EDGE BUCKLING OF A TALL LINE UNDER LONGITUDINAL COMPRESSION

A line of width w and height H stands on a rigid substrate. The x axis runs along the line, y across it, and z upward from the foot at z = 0 to the top at z = H. The line is isotropic and linearly elastic, with Young's modulus E and Poisson ratio ν, where 0 ≤ ν < 1/2. Compressive stresses are quoted as positive magnitudes.

The six problems below lead to the compressive stress σ_c at which the line bends sideways into a wave, and to the length of that wave. The last one applies the result to amorphous carbon lines.

PROBLEM 1. From film stress to line stress

A blanket film carries the same compressive stress σ_f along x and y and no stress along z. It is etched into long lines along x. Which stress σ acts along a line?

Solution

Hooke's law gives the elastic strain of the blanket film along x:

  ε_x = −(σ_f − νσ_f)/E = −(1 − ν)σ_f/E.

The substrate holds the length of the line, so etching leaves ε_x unchanged. The new side walls are free. We take the stresses along y and z to be zero throughout the line, which leaves out the constraint on y strain near the foot. With a single stress component left, Hooke's law reads σ_xx = Eε_x, hence

  σ = (1 − ν)σ_f.

Releasing the stress across the line therefore lowers the stress along it by the factor 1 − ν.

PROBLEM 2. The energy of a sideways wave

The line is treated as a thin Kirchhoff plate with its foot clamped and its top free. Let u(x,z) be its sideways deflection, periodic along x. Find the condition on σ for a wave to lower the energy.

Solution

The plate has bending stiffness D = Ew³/(12(1 − ν²)). With subscripts for derivatives, its bending energy is

  U_b = (D/2) ∬ [(u_xx + u_zz)² − 2(1 − ν)(u_xx u_zz − u_xz²)] dx dz.

The deflection adds a von Kármán strain v_x + u_x²/2 along x, where v is the displacement along x. The integral of v_x over a period vanishes. To second order in u, the compressive stress thus contributes

  U_σ = −(σw/2) ∬ u_x² dx dz.

Fourier components of u with different wavenumbers do not mix in these integrals, so one component is enough: u = f(z) sin(qx). Define

  ζ = z/H,  κ = qH,  m² = σwH²/D,

and let primes denote d/dζ. All integrals over ζ run from 0 to 1. Averaging sin² and cos² over a period gives 1/2 each, and U_b + U_σ is a positive factor times

  J = ∫ [f″² − 2νκ²ff″ + κ⁴f² + 2(1 − ν)κ²f′² − m²κ²f²] dζ.

The wave lowers the energy when J < 0. The threshold J = 0 for a given shape f is

  m² = A/κ² + B + κ²,   (1)
  A = ∫f″² dζ / ∫f² dζ,
  B = [2(1 − ν)∫f′² dζ − 2ν∫ff″ dζ] / ∫f² dζ.

Buckling starts at the smallest m² over all κ and all f with f(0) = f′(0) = 0. Writing this minimum as m² = kπ² and inserting D gives

  σ_c = kπ²D/(wH²) = kπ²E(w/H)²/(12(1 − ν²)).   (2)

What remains is to find the number k, which depends on ν alone, and the κ that belongs to it.

PROBLEM 3. A closed upper bound

Use the trial shape f = 6ζ² − 4ζ³ + ζ⁴ to bound k from above.

Solution

The shape satisfies both clamping conditions. Its integrals are

  ∫f² dζ = 104/45,  ∫f′² dζ = 72/7,
  ∫f″² dζ = 144/5,  ∫ff″ dζ = 12/7.

They give A = 162/13 and B = (810 − 945ν)/91.

For fixed f, equation (1) is smallest where its derivative with respect to κ² vanishes:

  1 − A/κ⁴ = 0, so κ = A^(1/4) and m² = 2√A + B.

The true minimum over all shapes cannot lie above the value for one shape. Therefore

  k ≤ [2√(162/13) + (810 − 945ν)/91]/π².

For an assumed Poisson ratio ν = 0.3 the bound is k ≤ 1.302, with κ = 1.879.

PROBLEM 4. The condition for the true shape

For fixed κ, find the equation that links m and κ when f is the shape that minimises m².

Solution

At the minimum, J is stationary. Replace f by f + εg with g(0) = g′(0) = 0, take the term linear in ε, and integrate by parts. Half of that term is

  ∫ [f⁗ − 2κ²f″ + κ²(κ² − m²)f] g dζ
  + [f″ − νκ²f] g′ − [f‴ − (2 − ν)κ²f′] g,

with the second line taken at ζ = 1. It must vanish for every g, so

  f⁗ − 2κ²f″ + κ²(κ² − m²)f = 0,
  f″ − νκ²f = 0 and f‴ − (2 − ν)κ²f′ = 0 at ζ = 1.

An exponential exp(sζ) solves the differential equation if (s² − κ²)² = m²κ². For m > κ this gives s = ±a and s = ±ib with

  a² = κ(m + κ),  b² = κ(m − κ).

The clamped foot leaves two combinations:

  f = C₁[cosh aζ − cos bζ] + C₂[sinh aζ − (a/b) sin bζ].

Set S = a² − νκ² and T = b² + νκ². Because a² − b² = 2κ², we also have T = a² − (2 − ν)κ² and S = b² + (2 − ν)κ². The two conditions at the top become

  C₁[S cosh a + T cos b] + C₂[S sinh a + (a/b)T sin b] = 0,
  C₁[aT sinh a − bS sin b] + C₂[aT cosh a + aS cos b] = 0.

A nonzero f needs a vanishing determinant. Dividing it by a and using cosh² − sinh² = 1 and cos² + sin² = 1 gives

  Δ(κ,m) = 2ST + (S² + T²) cosh a cos b
           − [(a²T² − b²S²)/(ab)] sinh a sin b = 0.   (3)

Where the smallest m for a given κ exceeds κ, it is the lowest root of (3) with m > κ, and it gives the stress at which a wave of that length becomes possible.

PROBLEM 5. The lowest point of the curve

Find k and the wavelength for ν = 0.3, and enclose the minimum from both sides.

Solution

Step 1: a fixed point. At the overall minimum, κ must be the best choice for the minimising shape. By Problem 3 this means κ⁴ = A, with A evaluated for that shape. Let A(κ) denote A for the shape that minimises m² at a given κ. We seek a solution of κ = A(κ)^(1/4).

Step 2: A(κ) never decreases. Write p = κ². At fixed p, minimising m² is the same as minimising A + pB. Let shapes 1 and 2 be the minimisers at p₁ < p₂. Then

  A₁ + p₁B₁ ≤ A₂ + p₁B₂,
  A₂ + p₂B₂ ≤ A₁ + p₂B₁.

Adding the two lines gives (p₂ − p₁)(B₂ − B₁) ≤ 0, so B₂ ≤ B₁. The first line then gives A₁ ≤ A₂.

Consequently, the replacement κ → A(κ)^(1/4) keeps a value below any fixed point below it, and a value above any fixed point above it. Repeating it from both sides encloses every fixed point, including the overall minimum.

Step 3: starting values. As κ → 0, the minimiser of A + pB becomes the minimiser of A alone. In (3) this limit has a = b = β and S = T = β², with A = β⁴, which leaves

  1 + cosh β cos β = 0.

Its lowest root β = 1.8751 is the lower starting value.

For the upper one, complete a square in J:

  f″² − 2νκ²ff″ + κ⁴f² = (f″ − νκ²f)² + (1 − ν²)κ⁴f².

The remaining term with f′² is not negative, so m² ≥ (1 − ν²)κ². The same expression also equals (1 − ν²)f″² + (νf″ − κ²f)², which gives m² ≥ (1 − ν²)β⁴/κ². Thus m² grows without bound for both κ → 0 and κ → ∞, and the minimum lies at a finite κ. Problem 3 bounds the minimum m² by 12.85, so its κ is at most √(12.85/(1 − ν²)) = 3.757.

Step 4: A(κ) from the determinant. Since the shape minimises m² at fixed κ, its own change has no first-order effect. Equation (1) gives dm²/dp = 1 − A/p². Along the curve Δ = 0 we have dm/dκ = −Δ_κ/Δ_m, where the subscripts denote partial derivatives. With dm²/dp = (m/κ) dm/dκ this becomes

  A(κ) = κ⁴[1 + mΔ_κ/(κΔ_m)].

Step 5: iteration. At each κ, solve (3) for m, evaluate A(κ), and take its fourth root as the next κ.

  Repetitions   κ from below      κ from above
  0             1.87510           3.75718
  1             1.91457           2.13416
  2             1.91725           1.93392
  3             1.91744           1.91860
  6             1.91745           1.91745

The last two values differ by a relative amount below 0.0001. As a separate check on the root of (3), m² was minimised over combinations of the six functions ζ², ζ³, …, ζ⁷, which is a matrix eigenvalue problem. At both starting values and at the limit, its lowest eigenvalue agrees with the root used here to a relative difference below 0.001.

The result for ν = 0.3 is

  κ = 1.917,  m = 3.555,  k = m²/π² = 1.280.

The full wavelength is

  λ = 2π/q = 2πH/κ = 3.28 H.

The closed bound of Problem 3 lies 1.7 percent above this k. Equation (2) shows that σ_c scales as (w/H)², while λ is set by H and does not depend on w or E.

PROBLEM 6. Amorphous carbon lines with compressive deposition stress

A model amorphous carbon film has an assumed modulus E = 60 GPa, the assumed ν = 0.3 and an assumed compressive deposition stress σ_f = 0.8 GPa. It is etched into long lines of height H = 180 nm and width w = 20 nm. A lateral trim then reduces the width to 15 nm at unchanged height and unchanged longitudinal strain. Is the line stable before and after the trim? At which width does it buckle, and with what wavelength?

Solution

Problem 1 gives the stress along the line:

  σ = (1 − ν)σ_f = 0.560 GPa.

The trim leaves the longitudinal strain unchanged, so σ stays the same. Equation (2) gives the stress the line can bear:

  before the trim, w = 20 nm:  σ_c = 0.857 GPa,
  after the trim,  w = 15 nm:  σ_c = 0.482 GPa.

Before the trim σ < σ_c, and the straight line is stable. After the trim σ > σ_c, and a sideways wave lowers the energy. The model line therefore buckles during the trim.

Which wavelengths can lower the energy of the line before and after the trim? The plot shows the threshold stress from the lowest root of (3) against λ/H for both widths, with H = 180 nm, E = 60 GPa and ν = 0.3 held fixed, and the line stress σ = 0.560 GPa as a horizontal line. At w = 20 nm the whole curve lies above σ, while at w = 15 nm it dips below σ over a band of wavelengths that includes the lowest point at λ = 3.28 H.

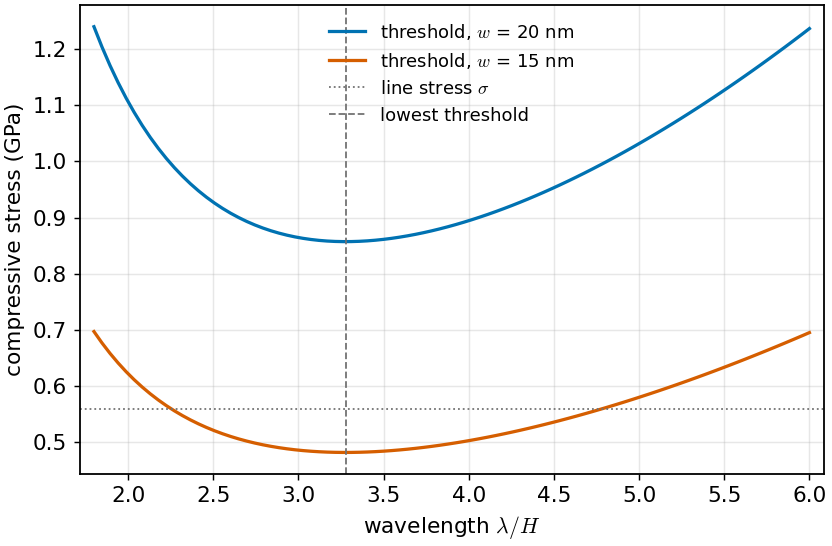

Setting σ = σ_c in (2) and solving for w gives the width at which this happens:

  w_c = H √[12(1 − ν²)(1 − ν)σ_f/(kπ²E)] = 16.2 nm.

The corresponding aspect ratio is H/w_c = 11.1. At this threshold the wave has the full length

  λ = 3.28 H = 590 nm.

To keep the line straight at the trimmed width, the deposition stress must stay below

  σ_f = σ_c/(1 − ν) = 0.689 GPa.

These values belong to the model with its assumed E, ν and σ_f. They rest on a long, isotropic, thin elastic plate with a rigidly clamped foot, a free top and uniform longitudinal compression.